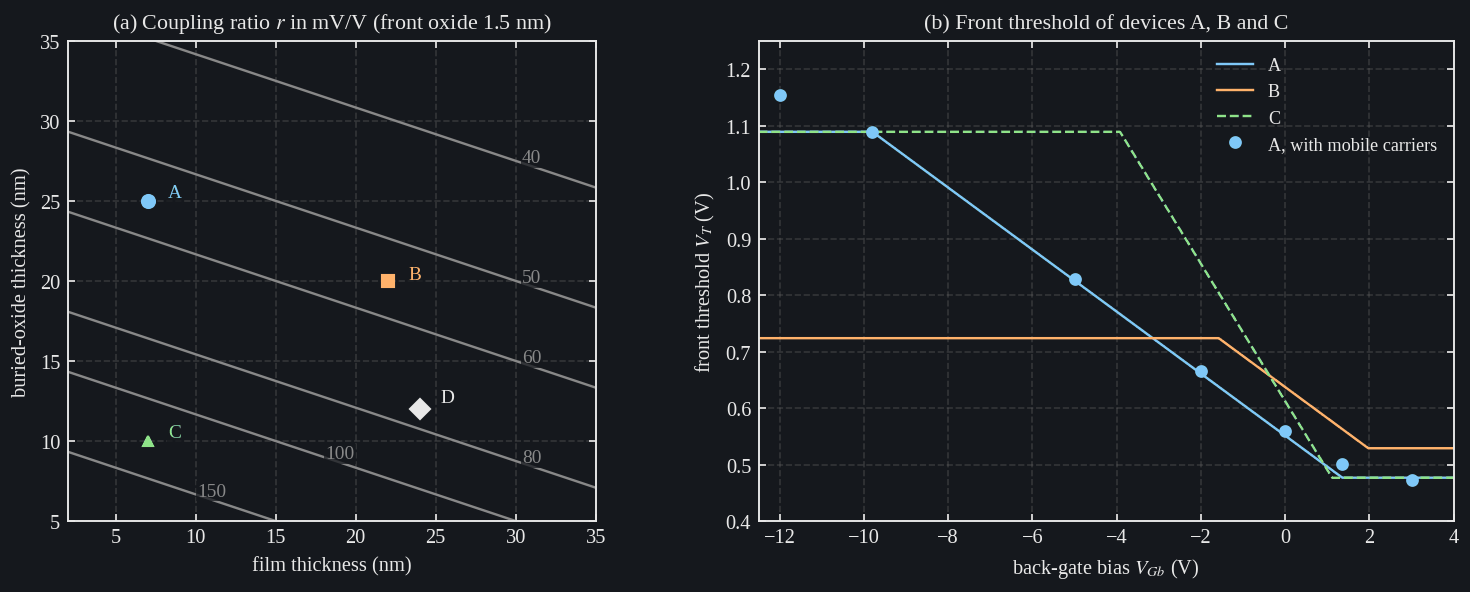

In a bulk MOSFET, the body-effect slope is $\epsilon_{\rm Si}/(WC_{\rm ox})$, with $W$ the depletion width. A fully depleted SOI transistor obeys the same law with a frozen width. Film (thickness $t$) and buried oxide (thickness $b$) act in series, and the permittivity ratio of 3 converts oxide to silicon:

$$W_{\rm eq}=t+3b,\qquad r=-\frac{dV_T}{dV_{Gb}}=\frac{3d}{W_{\rm eq}},$$

where $d=1.5$ nm is the front oxide.

**What changes first is curvature.** At the doping used here, $10^{18}\ \mathrm{cm^{-3}}$, a bulk device has $W\approx35$ nm at threshold without body bias, close to C's $W_{\rm eq}=37$ nm. Three volts of reverse bias would double the bulk width and halve its slope. Follow the dashed ramp in (b) to −3 V: its dielectric stack cannot widen.

**The second change is a finite range.** A and B have very different stacks; work out $W_{\rm eq}$ for each, then compare the tilt of their ramps. Their heights differ because the back surface potential can swing only by $\psi_T=0.95$ V between accumulation and inversion, which moves the threshold by

$$\Delta V_T=\frac{3d}{t}\,\psi_T.$$

The buried oxide has dropped out, which is why A and C share both plateaus.

**Now D, absent from (b).** Its $W_{\rm eq}=24+36=60$ nm gives $r=4.5/60=75$ mV/V, which its place among the contours in (a) confirms. The total shift is $(4.5/24)\times0.95\approx0.18$ V, used up within $0.18/0.075\approx2.4$ V of back bias. D tunes more steeply than A, yet offers less than a third of its total shift.

These are classical thresholds at fixed front surface potential. The flat ends assume perfect pinning of the back surface; the leftmost blue dot shows how far mobile holes fall short of that. On the right-hand plateau the back channel conducts first, so $V_T$ there no longer marks turn-on.